The grey dashed line meets the left edge of this plot, at infinite separation, at a height that holds a parameter not printed anywhere on it: the cost of putting two electrons on one atom.

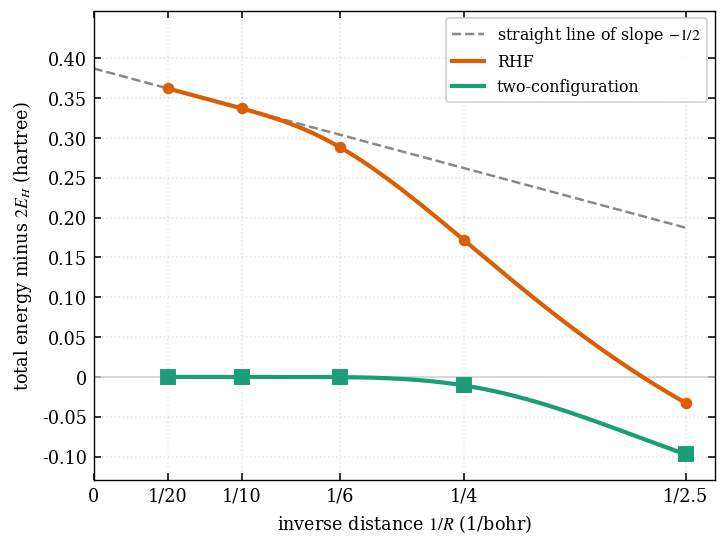

The curves are for H₂ pulled apart, computed with one fixed $1s$-type function per atom (STO-3G). In restricted Hartree–Fock (RHF, orange), both electrons share one orbital spread over the two atoms. At large distance $R$, they are therefore found on the same atom half the time. Those occasions cost the on-site repulsion $U$, less the attraction $1/R$ between H⁺ and H⁻. The other half are two neutral atoms and cost nothing. The average is

$$\tfrac12\left(U-\tfrac1R\right)+\tfrac12\cdot 0=\tfrac U2-\tfrac1{2R}.$$

This is the dashed line, and the two leftmost orange points lie on it. Double its height at the left edge and you have $U$, about 21 eV. The teal calculation adds a second configuration, which lets the electrons settle one on each atom, so it goes to zero.

**Prediction: double both nuclear charges, keep two electrons, and shrink the atomic functions to half their width.** The system is now He₂²⁺, and zero on the vertical axis means two separate He⁺ ions.

- **Left edge.** Repulsion within a cloud scales as one over its width, so $U$ doubles. The orange curve should start at twice the height you just read, above the top of the present frame. Teal should still start at zero.

- **Slopes.** One electron on each atom now means He⁺ facing He⁺, which costs $+1/R$. Both on one atom means He²⁺ facing neutral He, with no $1/R$ term. Teal should therefore rise with slope $+1$, and orange, the average of the two cases, with slope $+\tfrac12$. The fall towards the right that orange shows from its first point should become an initial climb.

- **Where the straight part ends.** Find where orange peels away from the dashed line. That departure begins when the atomic functions overlap appreciably. With functions half as wide, it should come at half the distance, so twice as far along the horizontal axis.

At $R=5$ bohr, still on the straight part, teal should stand at 0.20 hartree and orange a little under 0.9.

The vertical gap between the curves should still shrink with slope $-\tfrac12$, as it does now at the left. The nuclear charges shift both curves equally there; the gap contains only repulsion between electrons.

The $U$ obtained this way belongs to the STO-3G function, which is more compact than a free hydrogen atom. The exact $1s$ function would lower the H₂ intercept from 0.387 to 0.3125 hartree. Letting the RHF orbital swell to ease the repulsion lowers it further, to about 0.287 (cc-pVTZ basis). The predicted He₂²⁺ intercept should come down for the same two reasons if its orbitals are freed.